Site symmetry and induced band representations

1. Premises and conventions

P1. G is the space group of a crystal. An element g = (R|v) acts on points as g r = R r + v and on functions as (g f)(r) = f(g⁻¹ r). Spin is left out, so all representations are single-valued.

P2. t, s denote lattice vectors, (E|t) the corresponding translations, K reciprocal lattice vectors. From the action on points,
(R|v)(E|t) = (E|Rt)(R|v). (1)

P3. q is a point of the crystal. Its site group is G_q = {h in G : h q = q}. The orbit of q under G has n points per primitive cell. One representative q_α is chosen for each class modulo lattice vectors, with q_1 = q, and elements g_α of G are chosen with g_α q = q_α, g_1 = (E|0).

P4. ρ is a unitary representation of G_q of dimension d, with character χ_ρ. The functions w_i, i = 1…d, decay exponentially and obey
h w_i = Σ_j w_j ρ_ji(h) for every h in G_q. (2)

P5. The functions w_iαt = (E|t) g_α w_i are orthonormal and span the space of a set of m bands. The set is isolated: at every k a gap separates it from all other bands, and its projector P(k) is continuous in k.

2. The functions span the induced representation

Take any g in G. The point g q lies in the orbit, so g q = q_β + t for one β and one t. Then g_β⁻¹ (E|−t) g fixes q and belongs to G_q. Hence g lies in the coset (E|t) g_β G_q. Since β and t are fixed by g q, the elements (E|t) g_β represent each left coset of G_q in G once.

Now let g = (R|v) act on w_iαt. The point g q_α is again in the orbit. Define β and the lattice vector t_βα by
g q_α = q_β + t_βα. (3)
Define also
h = g_β⁻¹ (E|−t_βα) g g_α. (4)
Applied to q, the factors of h give successively q_α, q_β + t_βα, q_β and q, so h is in G_q. Solving (4) for g g_α and using (1),
g (E|t) g_α = (E|Rt) g g_α = (E|Rt + t_βα) g_β h.
Applying this to w_i and using (2),
g w_iαt = Σ_j ρ_ji(h) w_jβt', with t' = Rt + t_βα. (5)

Equation (5) permutes the cosets and acts inside each with ρ. This is the definition of the representation of G induced from ρ. The span of the w_iαt therefore carries the induced representation.

3. Passage to Bloch functions

Define
ψ_iαk = Σ_t exp(i k·t) w_iαt. (6)
The sum converges by P4. Since K·t is a multiple of 2π, ψ_iα,k+K = ψ_iαk. A translation gives (E|s) ψ_iαk = exp(−i k·s) ψ_iαk.

The scalar product over one primitive cell is
∫_cell ψ*_iαk ψ_jβk d³r = Σ_t exp(i k·t) ⟨w_iα0|w_jβt⟩ = δ_ij δ_αβ. (7)
The first step joins the cell integrals into one over all space; the second is P5. So the nd functions are linearly independent at every k.

They also lie in the band space at every k. Each w_iαt belongs to the space of the bands, so its Bloch component obeys [1 − P(k)] ψ_iαk = 0 for almost every k. Both factors are continuous in k, so the equation holds at every k, points of high symmetry included. Since the w_iαt span the bands, m = nd.

Apply g = (R|v) to (6) and insert (5):
g ψ_iαk = Σ_t exp(i k·t) Σ_j ρ_ji(h) w_jβt'.
Here t = R⁻¹(t' − t_βα), and R is orthogonal, so k·t = (Rk)·(t' − t_βα). As t runs over the lattice, so does t'. Hence
g ψ_iαk = exp(−i Rk·t_βα) Σ_j ρ_ji(h) ψ_jβ,Rk. (8)

4. Characters of the little group

The little group G_k contains the g = (R|v) with Rk = k + K for some K. For these, ψ_jβ,Rk = ψ_jβk, and exp(−i Rk·t_βα) = exp(−i k·t_βα) because t_βα is a lattice vector. Equation (8) becomes a matrix representation on the nd functions at k:
D_k(g)_jβ,iα = exp(−i k·t_βα) ρ_ji(h), (9)
with β fixed by α through (3), and zero for any other β.

The trace takes contributions from β = α, which means that g fixes q_α modulo a lattice vector. Write t_α = g q_α − q_α for such sites. Then

χ_k(g) = Σ_α' exp(−i k·t_α) χ_ρ( g_α⁻¹ (E|−t_α) g g_α ). (10)

The prime restricts the sum to sites with t_α in the lattice. This is the character of the induced band representation.

Independence of the choice of representative: replace q_α by q_α + s and g_α by (E|s) g_α. Then t_α becomes t_α + Rs − s. The extra phase is exp[−i k·(Rs − s)] = exp[−i (R⁻¹k − k)·s] = 1, since R⁻¹k − k is a reciprocal lattice vector. By (1), the argument of χ_ρ in (10) is unchanged.

5. The criterion

Let X_k(g) be the trace of g in G_k on the isolated band space at k. If functions with P4 and P5 exist, section 3 shows that the ψ_iαk are a basis of that space. Therefore
m = nd and X_k(g) = χ_k(g) for all k and all g in G_k. (11)
Characters fix the multiplicities of the irreducible representations (irreps), so the irreps of the bands and of the induced representation agree at every k. Contrapositive: if they differ at one k, the bands admit no Wannier functions of symmetry ρ at q. The argument gives (11) as a necessary condition.

6. Check of the orbit sum with two sites

Take a square lattice of unit constant with the symmetry of the square about the origin, and q = (1/2, 0). The orbit has n = 2, with q_2 = (0, 1/2) and g_2 = C4, the quarter turn taking x to y. Let ρ be the representation carried by a function odd in x − 1/2 and even in y. Let g be the mirror x → −x, and k = (π, π).

Site 1: t_1 = (−1, 0), with phase exp(iπ) = −1. The site element reverses x − 1/2, so χ_ρ = −1. The contribution is +1.
Site 2: t_2 = 0. The conjugated element C4⁻¹ g C4 is the mirror y → −y, so χ_ρ = +1. The contribution is +1.
Hence χ_k(g) = 2.

Direct evaluation uses w = (x − 1/2) exp[−4(x − 1/2)² − 4y²]. A trace requires linear independence, which these functions have; orthonormality is not needed. The Bloch sums are products A(x)B(y) and B(x)A(y), with
A(x) = Σ_l (−1)^l (x − 1/2 − l) exp[−4(x − 1/2 − l)²],
B(x) = Σ_l (−1)^l exp[−4(x − l)²].
Substituting l → −l − 1 gives A(−x) = A(x), and l → −l gives B(−x) = B(x). Both Bloch sums are even under g, and the trace is 2.

7. Rock-salt MgO: the two site representations

MgO has the rock-salt structure, space group 225. Put the origin on an anion; a is the cubic lattice constant. The lattice is face-centred cubic, and each operation of the cubic point group O_h about the origin is an element (R|0) of G.

Anion site, q = 0, n = 1. The site group is O_h. The p functions transform as the polar vector, ρ = T1u, so χ_ρ(R) = tr R. All t_α vanish for (R|0), and (10) gives
χ_k(R) = tr R. (12)
At Γ this is T1u. At X, k = (2π/a)(0, 0, 1), the component along k gives A2u and the two transverse components give Eu of D4h. At L, k = (π/a)(1, 1, 1), the same division gives A2u + Eu of D3d.

Cation site, q_c = (a/2)(1, 0, 0), n = 1. The site group is again isomorphic to O_h, and
χ_k(R) = exp[−i k·(R q_c − q_c)] χ_ρ(R). (13)
For the inversion I, R q_c − q_c = −(a, 0, 0). At L the phase is exp(iπ) = −1.

8. A model of the O 2p bands

The model has orthonormal, exponentially localised orbitals: p_x, p_y, p_z on each anion (the O 2p shell) and one s orbital on each cation. Two anions joined by a nearest-neighbour vector b, with unit vector e, are coupled by η e_i e_j, with an assumed η = 0.3 eV. An anion p_i and a cation s at a nearest-neighbour displacement with unit vector e are coupled by γ e_i, with an assumed γ = 1.2 eV. There are no other couplings. These rules respect G.

Put the zero of energy at the p level at Γ, and the s level at E_g. The 12 vectors e satisfy Σ e_i e_j = 4δ_ij, so the p block is
h_ij(k) = η [ Σ_b cos(k·b) e_i e_j − 4δ_ij ]. (14)
With ξ_i = k_i a/2 the sum gives
h_xx = 2η cos ξ_x (cos ξ_y + cos ξ_z) − 4η, h_xy = −2η sin ξ_x sin ξ_y,
and cyclic permutations. The coupling of p_i to s follows from the cations at ±a/2 along axis i:
c_i(k) = 2iγ sin ξ_i exp(−i k·q_c). (15)

Isolation. For a unit vector u, u†hu = η Σ_b [cos(k·b) − 1] |u·e|² ≤ 0. By Cauchy interlacing the third eigenvalue of the four-band matrix is at most the largest eigenvalue of h, hence at most 0. The fourth is at least the diagonal element E_g. At Γ all c_i vanish and both bounds are reached. So the lower three bands are isolated, and the gap is E_g with both edges at Γ. Set E_g = 7.83 eV, the compiled gap of MgO with both edges at Γ (Miglio 2020).

The lower three bands stay below the fourth all the way from L through Γ to X, and the two groups come closest at Γ, where they are E_g apart. The energies are plotted for η = 0.3 eV, γ = 1.2 eV and E_g = 7.83 eV, with k given on each segment as a fraction of the distance from Γ to its end point. The two transverse p bands coincide along both segments.

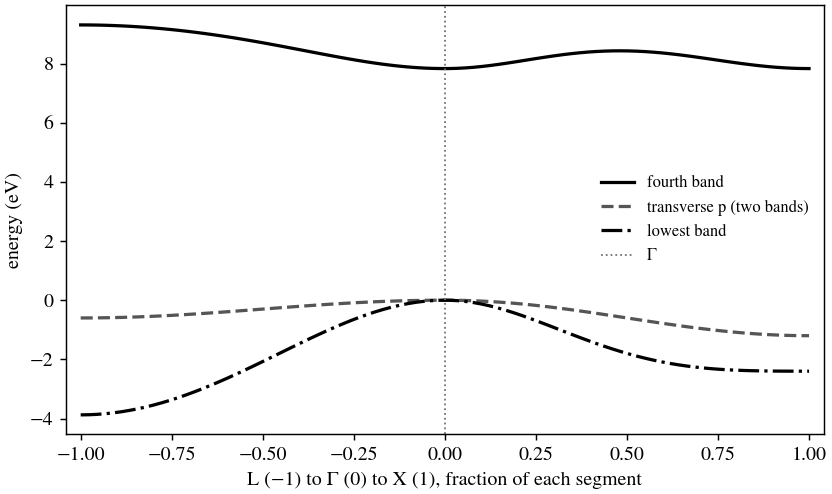

Existence of the symmetric functions. Let (u, σ) be the normalised top eigenvector, with u its p part and σ its s amplitude. If σ were 0, u would be an eigenvector of h with an eigenvalue of at least E_g > 0, against h ≤ 0. So σ ≠ 0. The overlap matrix of the p Bloch sums projected on the lower bands is S = 1 − uu†, with smallest eigenvalue |σ|² > 0. Therefore
φ_jk = Σ_i P(k) p_ik (S^(−1/2))_ij (16)
is an orthonormal basis of the lower bands at every k. The Hamiltonian matrix is a finite trigonometric sum and the gap is open, so P and S^(−1/2) are analytic and periodic in k. The lattice Fourier coefficients of φ_jk then decay exponentially. Under (R|0), P(k) goes over to P(Rk) and S(Rk) = R S(k) Rᵀ, so φ_ik goes over to Σ_j φ_j,Rk R_ji. The resulting Wannier functions at the anion transform as T1u.

9. Numerical illustration at L

At L all ξ_i = π/2 and exp(−i k·q_c) = −i. In the order p_x, p_y, p_z, s the matrix has rows
(−4η, −2η, −2η, 2γ)
(−2η, −4η, −2η, 2γ)
(−2η, −2η, −4η, 2γ)
(2γ, 2γ, 2γ, E_g).
The two p combinations perpendicular to (1, 1, 1) have energy −2η. The combination (p_x + p_y + p_z)/√3 has energy −8η and couples to s with 2√3 γ. With Δ = E_g + 8η, the lower root and its weight on the cation s orbital are
E₋ = (E_g − 8η)/2 − (1/2)√(Δ² + 48γ²), (17)
w_s = (1/2)[1 − Δ/√(Δ² + 48γ²)]. (18)

At Γ and X the sines in (15) vanish, and (14) gives the energies directly. The lower three bands of the model are:

Γ: T1u at 0 eV
X: A2u at −2.40 eV, Eu at −1.20 eV
L: A2u at −3.88 eV, Eu at −0.600 eV

The lower A2u state at L has w_s = 0.112, so the smallest eigenvalue of S there is 1 − w_s = 0.888. The traces at L, with C3 about [111] and C2 about [1, −1, 0], are:

operation: E, C3, C2, I
lower three bands: 3, 0, −1, −3
p functions on the anion, (12): 3, 0, −1, −3
p functions on the cation, (13): 3, 0, 1, 3

The bands match the anion representation despite the cation weight, because the admixed s Bloch sum is itself A2u at L.

Suppose now that symmetric Wannier functions of the same bands sat on the cation site. Since n = 1 there, ρ would have dimension 3. At Γ the phase in (13) is 1, so the band irrep T1u would force ρ = T1u. At L the inversion would then have trace +3, while the bands have −3. By the construction (16), the three O 2p bands of the model admit symmetric Wannier functions on the anion site; by (11), they admit none on the cation site.